# The pressure window for chain branching in H₂–O₂ radical oxidation

A hot mixture of H₂ and O₂ above a silicon wafer carries the radicals H, O and OH. A branching chain multiplies them, while the walls and a three-body reaction remove them. We derive the range of gas density, and hence of pressure, in which multiplication wins.

## 1. Premises

**P1.** The gas is ideal and uniform at a fixed temperature $T$. Its total number density is $n$ and its pressure is $p=nk_BT$. The O₂ density is $xn$ and the H₂ density is $yn$, with $x,y>0$.

**P2.** The radicals start as a small seed and have no further source. We treat the stage in which $n$, $x$ and $y$ are constant, and we leave out reactions between two radicals.

**P3.** The five steps below occur with mass-action rates. Square brackets denote number densities, and a rate counts events per unit volume and time. M is any molecule of the gas, so its density is $n$.

| Step | Reaction | Rate |
|---|---|---|
| Branching | H + O₂ → OH + O | $k_1xn[\mathrm H]$ |
| O conversion | O + H₂ → OH + H | $k_2yn[\mathrm O]$ |
| OH conversion | OH + H₂ → H₂O + H | $k_3yn[\mathrm{OH}]$ |
| Three-body removal | H + O₂ + M → HO₂ + M | $k_Mxn^2[\mathrm H]$ |
| Wall loss | H → wall | $w[\mathrm H]$ |

**P4.** HO₂ and H₂O take no further part. The two conversions are the sole sinks of O and OH in the model, so their uptake by the wafer and walls is left out of the balance.

**P5.** The coefficients $k_1,k_2,k_3,k_M$ and $w$ are positive and independent of $n$. The coefficient $k_M$ is an average over the collision partners, and it is held fixed when $x$ is varied.

A wall model that meets P5 follows from kinetic theory. Uniformly distributed H atoms with Maxwellian velocities and mean speed $\bar v$ strike unit area at the rate $[\mathrm H]\bar v/4$. If each impact removes the atom with probability $\gamma$, a vessel of wall area $S$ and volume $V$ has $w=\tfrac14\gamma\bar v\,S/V$, which does not contain $n$.

## 2. The rate equations

Define four rates per radical, each an inverse time:

$$a=k_1xn,\qquad b=k_2yn,\qquad c=k_3yn,\qquad L=w+k_Mxn^2 .$$

Here $L$ collects the two ways in which an H atom is lost without producing another active radical.

> **Predict.** Which steps create H, and which consume it? Write its balance before reading on.

Both conversions create H. Branching and the two losses consume it. O is made by branching and consumed by its conversion. OH is made by branching and by O conversion, and is consumed by its own conversion. Therefore

$$\frac{d[\mathrm H]}{dt}=-(a+L)[\mathrm H]+b[\mathrm O]+c[\mathrm{OH}],\tag{1}$$

$$\frac{d[\mathrm O]}{dt}=a[\mathrm H]-b[\mathrm O],\tag{2}$$

$$\frac{d[\mathrm{OH}]}{dt}=a[\mathrm H]+b[\mathrm O]-c[\mathrm{OH}].\tag{3}$$

Each density is consumed in proportion to itself and fed by non-negative terms, so none can become negative.

## 3. Fast conversion of O and OH

> **Predict.** One H atom reacts with O₂, and all the resulting O and OH is converted by H₂. How many H atoms come back, and what is the net gain?

The OH from branching returns one H. The O returns a second H and another OH, which returns a third. Adding the branching step, one O conversion and two OH conversions gives

$$\mathrm{H+O_2+3H_2\rightarrow 3H+2H_2O}.$$

The net gain is two H atoms per branching event.

Fast conversion means that O and OH are consumed as quickly as they are formed, so we set the left sides of (2) and (3) to zero. This quasi-steady approximation gives

$$b[\mathrm O]=a[\mathrm H],\qquad c[\mathrm{OH}]=a[\mathrm H]+b[\mathrm O]=2a[\mathrm H].$$

Substitution in (1) yields

$$\frac{d[\mathrm H]}{dt}=(-a-L+a+2a)[\mathrm H]=\varphi[\mathrm H],$$

where the net branching rate is

$$\varphi=2a-L=2k_1xn-k_Mxn^2-w.\tag{4}$$

Thus $[\mathrm H]$ varies as $e^{\varphi t}$, and O and OH follow in fixed proportion. The radicals multiply for $\varphi>0$ and die away for $\varphi<0$.

## 4. Checking the fast-conversion step

> **Predict.** If O and OH were converted slowly, would the threshold $\varphi=0$ move? Try counting each radical by the number of H atoms it will return.

An OH returns one H atom and an O returns two, so define the weighted radical density

$$N=[\mathrm H]+2[\mathrm O]+[\mathrm{OH}].$$

Add (1), twice (2), and (3). The terms in $[\mathrm O]$ carry the coefficient $b-2b+b=0$, and those in $[\mathrm{OH}]$ carry $c-c=0$. What remains is

$$\frac{dN}{dt}=(2a-L)[\mathrm H]=\varphi[\mathrm H].\tag{5}$$

No quasi-steady approximation entered (5). Whenever H atoms are present, $N$ grows if and only if $\varphi>0$. Under P1–P5 the threshold is therefore independent of $b$ and $c$.

The speed of growth does depend on them. For $\varphi>0$, seek a solution in which all three densities vary as $e^{\lambda t}$ with $\lambda>0$. Equations (2) and (3) give

$$\frac{[\mathrm O]}{[\mathrm H]}=\frac{a}{\lambda+b},\qquad \frac{[\mathrm{OH}]}{[\mathrm H]}=\frac{a(\lambda+2b)}{(\lambda+b)(\lambda+c)}.$$

Equation (5) then becomes

$$\lambda\left[1+\frac{2a}{\lambda+b}+\frac{a(\lambda+2b)}{(\lambda+b)(\lambda+c)}\right]=\varphi.\tag{6}$$

The left side is zero at $\lambda=0$ and exceeds $\varphi$ at $\lambda=\varphi$, so by continuity a root lies between them. Since $(\lambda+2b)/(\lambda+b)<2$, the bracket lies between $1$ and $1+2a/b+2a/c$. Hence

$$\frac{\varphi}{1+\varepsilon}<\lambda<\varphi,\qquad \varepsilon=\frac{2k_1x}{y}\left(\frac1{k_2}+\frac1{k_3}\right).\tag{7}$$

The condition $\varepsilon\ll1$ gives "fast" a quantitative meaning: the growth rate then falls short of $\varphi$ by a fraction smaller than $\varepsilon$.

## 5. Solving for the window

> **Predict.** The three terms of (4) scale as $n$, $n^2$ and $n^0$. Which one dominates at low density, and which at high density? What shape has $\varphi(n)$?

As $n\to0$, wall loss dominates and $\varphi\to-w$. At large $n$, three-body removal dominates and $\varphi$ is again negative. The graph is a downward parabola, so any multiplication is confined to one interval.

Dividing $\varphi>0$ by $-x$ reverses the inequality:

$$k_Mn^2-2k_1n+\frac wx<0.$$

Multiply by $k_M$ and complete the square:

$$(k_Mn-k_1)^2<k_1^2-\frac{k_Mw}{x}.$$

A real square cannot be negative, so a solution requires $k_1^2>k_Mw/x$. When this holds, taking the square root gives the window:

$$\boxed{\;n_-<n<n_+,\qquad n_\pm=\frac{k_1\pm\sqrt{k_1^2-k_Mw/x}}{k_M}\;}\tag{8}$$

Both limits are positive, because the square root is smaller than $k_1$. By P1 the pressure limits are $p_\pm=n_\pm k_BT$.

## 6. How the window closes

Introduce a density scale and a dimensionless loss parameter:

$$n_*=\frac{k_1}{k_M},\qquad \eta=\frac{k_Mw}{xk_1^2}.$$

Equations (8) and (4) become

$$n_\pm=n_*\left(1\pm\sqrt{1-\eta}\right),\qquad \varphi=\frac w\eta\left[1-\eta-\left(\frac n{n_*}-1\right)^2\right].\tag{9}$$

> **Predict.** Increase the wall loss. Does the centre of the window move? Does the width shrink linearly as $\eta$ approaches 1?

The centre stays at $n_*$, which contains neither $w$ nor $x$. The width and the peak rate, reached at $n_*$, are

$$n_+-n_-=2n_*\sqrt{1-\eta},\qquad \varphi_{\max}=w\,\frac{1-\eta}{\eta}.\tag{10}$$

Near closing, the width vanishes as the square root of $1-\eta$, while the peak rate vanishes linearly. For $\eta\ge1$ no density gives multiplication.

To see what sets each limit, use $1-\sqrt{1-\eta}=\eta/(1+\sqrt{1-\eta})$ and write

$$n_-=\frac{w}{2k_1x}\,\frac{2}{1+\sqrt{1-\eta}},\qquad n_+=\frac{2k_1}{k_M}\,\frac{1+\sqrt{1-\eta}}{2}.$$

As $\eta\to0$, the second factor in each expression tends to one. The lower limit then balances branching against wall loss alone, and the upper limit balances it against three-body removal alone. At $\eta=1$ the lower limit is twice its single-loss value and the upper limit is half of its own.

> **Predict.** At the closing point, what fraction of the H atoms undergoes branching?

With $n=n_*$ and $\eta=1$, the three rates $k_1xn$, $k_Mxn^2$ and $w$ all equal $xk_1^2/k_M$. One H atom in three branches and returns three H atoms, so the population just replaces itself.

The window can be closed by lowering the O₂ fraction. Setting $\eta=1$ gives the critical value

$$x_c=\frac{k_Mw}{k_1^2},\qquad \eta=\frac{x_c}{x}.\tag{11}$$

It can also be closed by cooling. Add the premise that $k_1\propto e^{-E/k_BT}$ with $E>0$, while $k_M$, $w$ and $x$ stay fixed. Since $\eta\propto k_1^{-2}$, a value $\eta_0$ at temperature $T_0$ becomes

$$\eta(T)=\eta_0\exp\left[\frac{2E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].$$

Setting this to one and taking logarithms gives the closing temperature $T_c$:

$$\frac1{T_c}=\frac1{T_0}-\frac{k_B}{2E}\ln\eta_0.\tag{12}$$

## 7. Illustration: a reactor at 850 °C, close to closing

Take a model oxidation reactor at $T_0$ = 1123.15 K. The following parameters are assumed round values, so the results belong to the model.

| Parameter | Assumed value |
|---|---|
| $k_1$ at $T_0$ | 2 × 10⁻¹³ cm³/s |
| $k_2$ at $T_0$ | 10⁻¹² cm³/s |
| $k_3$ at $T_0$ | 3 × 10⁻¹² cm³/s |
| $k_M$ | 2 × 10⁻³² cm⁶/s |
| $w$ | 20 s⁻¹ |
| $E$ | 0.7 eV |

Equation (11) gives $x_c$ = 1.00 × 10⁻⁵, so this reactor is close to closing when its feed is hydrogen with a trace of oxygen. Choose $x$ = 1.1 × 10⁻⁵ and $y=1-x$. Then $\eta_0$ = 0.909.

> **Predict.** The O₂ fraction need fall by just 9.1 % to close the window. Is the half-width of the window, relative to its centre, smaller or larger than this?

It is larger, because of the square root: $\sqrt{1-\eta_0}$ = 0.302. The centre lies at $n_*$ = 1.00 × 10¹⁹ cm⁻³, or 155 kPa. Equation (8) gives $n_-$ = 6.98 × 10¹⁸ cm⁻³ and $n_+$ = 1.30 × 10¹⁹ cm⁻³. The radicals therefore multiply **between 108 kPa and 202 kPa**.

The terms of (4) show the balance below, inside and above the window, with all rates in s⁻¹:

| $p$ (kPa) | Gain $2k_1xn$ | Three-body loss $k_Mxn^2$ | Wall loss $w$ | Net rate $\varphi$ |
|---|---|---|---|---|
| 90 | 25.5 | 7.4 | 20.0 | -1.9 |
| 150 | 42.6 | 20.6 | 20.0 | 2.0 |
| 230 | 65.3 | 48.4 | 20.0 | -3.1 |

Wall loss is the larger sink in the first row, and three-body removal is the larger in the last.

The net rate $\varphi$ traces a downward parabola against pressure, and for $x$ = 1.1 × 10⁻⁵ it rises above zero only between $p_-$ and $p_+$. With the temperature held at 850 °C and the assumed coefficients unchanged, the parabola just touches zero at $x=x_c$ and stays negative at every pressure for $x$ = 9.0 × 10⁻⁶. All three curves peak at 155 kPa, because $n_*$ does not contain $x$.

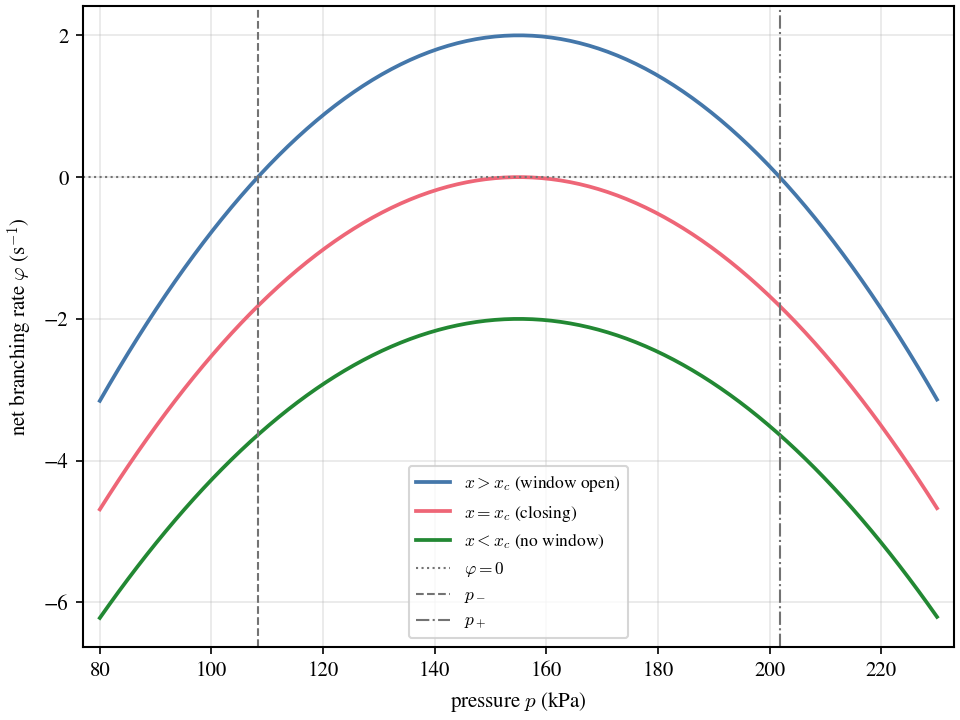

At the centre, (10) gives $\varphi_{\max}$ = 2 s⁻¹, so the radical density grows by a factor $e$ in 0.500 s. By (7), the fractional error of this rate due to the fast-conversion step is below $\varepsilon$ = 5.87 × 10⁻⁶.

Finally, (12) gives a closing temperature of 843 °C. Cooling the model reactor by 7.4 K merges the two limits, and below that temperature the radicals multiply at no pressure.